# Size-dependent damping of a small metal sphere: the limited mean free path

## Statement

Let a metal sphere of radius $R$ contain free electrons with Fermi speed $v_F$ and bulk collision rate $\gamma_b$. If electrons leave the wall with no memory of their drift, the Drude collision rate of the sphere is

$$\gamma(R)=\gamma_b+\frac{v_F}{L_{\rm eff}}=\gamma_b+A\,\frac{v_F}{R}. \tag{1}$$

- For emission from the wall by the cosine law, $L_{\rm eff}=4R/3$ and $A=3/4$.
- For emission with equal probability per solid angle, $L_{\rm eff}=R$ and $A=1$.
- For any convex body of volume $V$ and surface $S$, with cosine-law emission and wall encounters spread uniformly over the surface, the mean chord is
$$L_{\rm eff}=4\,\frac{V}{S}. \tag{2}$$
- A hard wall treated by quantum mechanics gives the Kawabata–Kubo form $\gamma=\gamma_b+\frac{3v_F}{4R}\,g(\hbar\omega/E_F)$, with $g\to1$ as $\hbar\omega/E_F\to0$.

If the background permittivities are real and constant, $\gamma(R)$ is the full width at half maximum, in angular frequency, of the dipole plasmon absorption line.

## Premises and conventions

Fields vary as $e^{-i\omega t}$. The electron has charge $-e$ and mass $m$. The electron gas has density $n$ and is degenerate, with $n=k_F^3/3\pi^2$, $v_F=\hbar k_F/m$ and $E_F=mv_F^2/2$. The field $\mathbf E$ inside the sphere is uniform, and $R$ is small compared with the wavelength. The Drude permittivity is

$$\varepsilon(\omega)=\varepsilon_b-\frac{\omega_p^2}{\omega^2+i\gamma\omega},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0 m}. \tag{3}$$

Two routes lead to (1). The *encounter rule* takes it as a premise that an electron loses its drift at each wall encounter and that the wall and bulk rates add. The wall rate is then $v_F/L_{\rm eff}$, where $L_{\rm eff}$ is the mean path between encounters. The *kinetic route* derives the rate for cosine-law emission from the Boltzmann equation, in the limit $|\gamma_b-i\omega|R/v_F\to\infty$.

## Proof 1: the mean chord

**Any convex body.** Cosine-law emission sends an electron from a surface element into the solid angle $d\Omega$ with probability $\cos\theta\,d\Omega/\pi$, where $\theta$ is measured from the inward normal. The probability of going from $dS'$ to $dS$, a distance $d$ away, is therefore $\cos\theta\cos\theta'\,dS/(\pi d^2)$ per electron. This kernel is symmetric in the two elements, so a uniform distribution of encounters over the surface reproduces itself.

Fix a direction $\mathbf u$. The rays along $\mathbf u$ that enter through $dS$ fill a tube of cross-section $\cos\theta\,dS$ and length $\ell$, the chord. Because the body is convex, each ray meets it in one segment, so the tubes fill the volume once:

$$\int_{\rm entry}\ell\,\cos\theta\,dS=V .$$

Integration over all directions gives $4\pi V$. The same integral without $\ell$ is

$$\int dS\int_{\rm half}\cos\theta\,d\Omega=\pi S .$$

The ratio of the two is the mean chord, $4\pi V/\pi S$, which is (2). For a circular cylinder of radius $R$ whose length tends to infinity, it gives $L_{\rm eff}=2R$.

**The sphere.** A chord that leaves the wall at angle $\theta$ to the inward normal has length $\ell=2R\mu$ with $\mu=\cos\theta$. The cosine law gives $\mu$ the density $2\mu$ on $0<\mu<1$, so

$$\langle\ell\rangle_{\cos}=\int_0^1 2R\mu\;2\mu\,d\mu=\frac{4R}{3}. \tag{4}$$

This agrees with (2) for $V=4\pi R^3/3$ and $S=4\pi R^2$. Equal probability per solid angle gives $\mu$ the density 1, so

$$\langle\ell\rangle_{\rm iso}=\int_0^1 2R\mu\,d\mu=R. \tag{5}$$

On a sphere every surface point is equivalent, so successive chords are independent draws from one distribution. By the law of large numbers an electron of speed $v_F$ meets the wall at the mean rate $v_F/\langle\ell\rangle$. The encounter rule then gives $A=3/4$ from (4) and $A=1$ from (5).

## Proof 2: the kinetic equation for cosine-law emission

Write the distribution as $f_0(W)+g(\mathbf r,\mathbf v)e^{-i\omega t}$, where $W$ is the electron energy and $f_0'=df_0/dW$. With bulk relaxation $-\gamma_b g$, the linearised Boltzmann equation is

$$s\,g+\mathbf v\cdot\nabla g=e\,\mathbf E\cdot\mathbf v\,f_0',\qquad s=\gamma_b-i\omega. \tag{6}$$

The wall condition is that electrons leave with the distribution $f_0$, so $g=0$ for outgoing electrons. Since $f_0$ is isotropic, the emitted flux follows the cosine law. Let $x$ be the distance travelled since the wall. Along the path (6) is an ordinary differential equation, with the solution

$$g=\frac{e\,\mathbf E\cdot\mathbf v\,f_0'}{s}\left(1-e^{-sx/v}\right). \tag{7}$$

This $g$ changes sign under $\mathbf r,\mathbf v\to-\mathbf r,-\mathbf v$, so the total number of electrons is unchanged. The local difference between arriving and leaving electrons is surface charge, whose field is part of $\mathbf E$.

**Volume average.** For a fixed direction of $\mathbf v$, the parallel chords at distance $b$ from the axis have length $\ell=2\sqrt{R^2-b^2}$. With the weight $2b\,db/R^2$ their density is $\ell/2R^2$ on $0<\ell<2R$, which is the density of the cosine law. Put $L=4R/3$. Then

$$\overline{e^{-sx/v}}=\frac{1}{L}\left\langle\int_0^{\ell}e^{-sx/v}dx\right\rangle=\frac{v}{sL}\left(1-\langle e^{-s\ell/v}\rangle\right).$$

With $q=2Rs/v$ and $\ell=2Rt$,

$$\langle e^{-s\ell/v}\rangle=\int_0^1 2t\,e^{-qt}dt=\frac{2\left[1-(1+q)e^{-q}\right]}{q^2}. \tag{8}$$

The average does not depend on the direction of $\mathbf v$. In the current $-e\int\mathbf v\,g$ the factor $f_0'$ selects $v=v_F$, and the remaining integral of $-v_z^2f_0'$ over the states equals $n/m$. The volume-averaged conductivity is therefore

$$\bar\sigma=\frac{ne^2}{ms}\,F(q),\qquad F(q)=1-\frac{3}{2q}\left\{1-\frac{2\left[1-(1+q)e^{-q}\right]}{q^2}\right\},\qquad q=\frac{2Rs}{v_F}. \tag{9}$$

**The collision rate.** Define $\gamma_{\rm eff}$ by $\bar\sigma=ne^2/[m(\gamma_{\rm eff}-i\omega)]$. Comparison with (9) gives

$$\gamma_{\rm eff}=\gamma_b+s\left(\frac1F-1\right). \tag{10}$$

Since $\mathrm{Re}\,q\ge0$, $|e^{-q}|\le1$ and the average (8) is of order $1/|q|$. Hence $1/F=1+3/(2q)+O(q^{-2})$. Because $s=v_Fq/2R$,

$$\gamma_{\rm eff}=\gamma_b+\frac{3v_F}{4R}+O\!\left(\frac{v_F}{R|q|}\right). \tag{11}$$

This is (1) with $A=3/4$. In the stated limit the addition of the bulk and wall rates is a result and not a premise.

## Proof 3: the hard wall in quantum mechanics

**A flat wall.** Take a slab of thickness $D$ between two hard walls, with a field $E_0\cos\omega t$ along the normal $z$. The normal states are $\sqrt{2/D}\,\sin kz$ with $k=\pi j/D$. The momentum matrix element vanishes between states of equal parity. For opposite parity,

$$|p_{k'k}|=\frac{4\hbar kk'}{D\,(k'^2-k^2)}=\frac{2\hbar^2kk'}{Dm\omega}, \tag{12}$$

where the second form uses energy conservation, $\hbar^2(k'^2-k^2)/2m=\hbar\omega$. In the gauge with vector potential $-(E_0/\omega)\sin\omega t$, the transition amplitude is $eE_0|p_{k'k}|/2m\omega$.

At zero temperature the number of electrons per area with normal wave number $k$, both spins included, is $N(k)=(k_F^2-k^2)/2\pi$ for $k<k_F$ and zero otherwise. For $D\to\infty$ the sums become integrals. The density of $k$ is $D/\pi$, and the density of $k'$ with opposite parity is $D/2\pi$. The energy delta function contributes $m/\hbar^2k'$. The golden rule gives the net absorbed power per area of slab,

$$\frac{P}{\mathcal A}=2\pi\omega\left(\frac{eE_0}{2m\omega}\right)^2\frac{D^2}{2\pi^2}\int_0^{k_F}\!dk\,\frac{m}{\hbar^2k'}\,|p_{k'k}|^2\left[N(k)-N(k')\right]. \tag{13}$$

Put $y=k^2/k_F^2$ and $\nu=\hbar\omega/E_F$. Then $k'^2=k_F^2(y+\nu)$ and $N(k)-N(k')=(k_F^2/2\pi)\min(\nu,1-y)$. Half of (13) belongs to each wall:

$$\frac{P_1}{\mathcal A}=\frac{\hbar k_F^4e^2E_0^2}{8\pi^2m^2\omega^2}\,g(\nu),\qquad g(\nu)=2\int_0^1\!\sqrt{y(y+\nu)}\;\min\!\left(1,\frac{1-y}{\nu}\right)dy. \tag{14}$$

As $\nu\to0$ the integrand tends to $y$, so $g\to2\cdot\frac12=1$.

**The sphere.** Treat each surface element as a flat wall that responds to the normal field, and add the absorbed powers. The mean of $\cos^2$ over the sphere is $1/3$, so the wall absorbs $(S/3)\,P_1/\mathcal A$. For $\omega\gg\gamma$ a Drude metal absorbs $V\,ne^2\gamma E_0^2/2m\omega^2$. Equating the two powers, with $S/V=3/R$ and $n=k_F^3/3\pi^2$, gives

$$\gamma_{\rm wall}=\frac{3v_F}{4R}\,g\!\left(\frac{\hbar\omega}{E_F}\right). \tag{15}$$

At fixed frequency this is again a $1/R$ law, and for $\nu\to0$ its coefficient equals that of (11).

## Consequence: the width of the plasmon line

Let the host have real constant permittivity $\varepsilon_h$, and let $\varepsilon_b$ in (3) be real and constant. The quasistatic polarisability of the sphere is proportional to

$$\frac{\varepsilon-\varepsilon_h}{\varepsilon+2\varepsilon_h}=\frac{\varepsilon_b-\varepsilon_h}{\varepsilon_b+2\varepsilon_h}+\frac{3\varepsilon_h}{\varepsilon_b+2\varepsilon_h}\,\frac{\omega_s^2}{\omega_s^2-\omega^2-i\gamma\omega},\qquad \omega_s=\frac{\omega_p}{\sqrt{\varepsilon_b+2\varepsilon_h}}. \tag{16}$$

The absorption cross-section is proportional to $\omega$ times the imaginary part,

$$\sigma_{\rm abs}\propto\frac{\gamma\omega^2}{(\omega_s^2-\omega^2)^2+\gamma^2\omega^2}. \tag{17}$$

Its maximum lies at $\omega=\omega_s$. It falls to half where $|\omega_s^2-\omega^2|=\gamma\omega$, that is, at $\omega_\pm=\sqrt{\omega_s^2+\gamma^2/4}\pm\gamma/2$. The difference is $\omega_+-\omega_-=\gamma$. For constant $\gamma=\gamma(R)$ the line therefore broadens linearly in $1/R$, with slope $Av_F$.

## Illustration: a model copper sphere in silica

The sphere has radius $R=$ 5 nm. The model assumes a Fermi speed of 1.6 × 10⁶ m/s, the free-electron mass, a bulk damping energy $\hbar\gamma_b=$ 0.05 eV, a background permittivity $\varepsilon_b=$ 10 and a host permittivity $\varepsilon_h=$ 2. The results below belong to this model.

The Fermi speed fixes $n=(mv_F/\hbar)^3/3\pi^2=$ 8.92 × 10²⁸ m$^{-3}$, which gives $\hbar\omega_p=$ 11.1 eV. By (16) the resonance lies at $\hbar\omega_s=$ 2.96 eV.

| Quantity | Energy (eV) |
|---|---|
| Wall term $3\hbar v_F/4R$ | 0.158 |
| Line width $\hbar\gamma(R)$, cosine law, $A=3/4$ | 0.208 |
| Line width $\hbar\gamma(R)$, isotropic emission, $A=1$ | 0.261 |
| $\hbar\,\mathrm{Re}\,\gamma_{\rm eff}$ from (10) at $\omega_s$ | 0.208 |
| $\hbar(\gamma_b+\gamma_{\rm wall})$ from (15) at $\omega_s$ | 0.192 |

The wall term exceeds the bulk term at this radius. The two are equal at $R=3v_F/4\gamma_b=$ 15.8 nm.

At the resonance $2R\omega_s/v_F=$ 28.1, and the full kinetic expression (10) differs from the limiting law (11) by less than a tenth. The quantum factor is $g(\hbar\omega_s/E_F)=$ 0.899, which reduces the wall term below its low-frequency value. With the cosine law, the model sphere has a plasmon line of full width 0.208 eV.

The inverse radius $1/R$ is varied in the plot of the collision rate, with $v_F=$ 1.6 × 10⁶ m/s, $\hbar\gamma_b=$ 0.05 eV and, for the kinetic expression (10), $\hbar\omega$ held at $\hbar\omega_s=$ 2.96 eV. The two forms of (1) are straight lines whose slopes differ by the factor $A$. The kinetic result follows the cosine-law line for the larger spheres and swings to either side of it as the sphere shrinks.

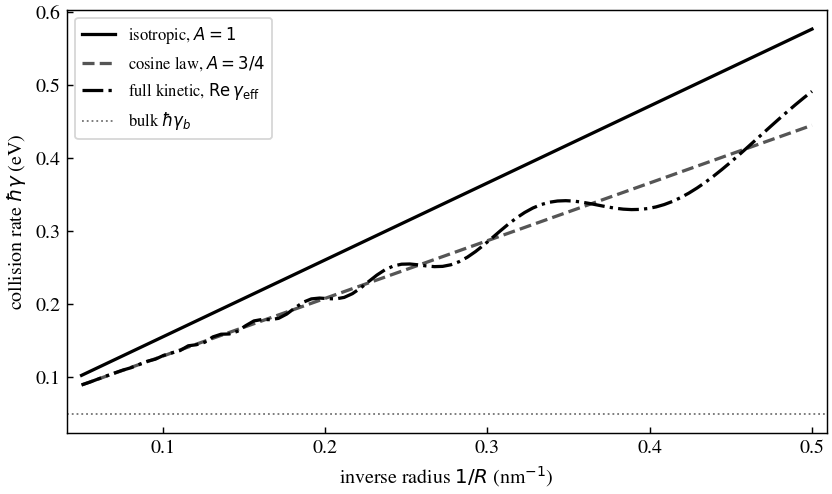

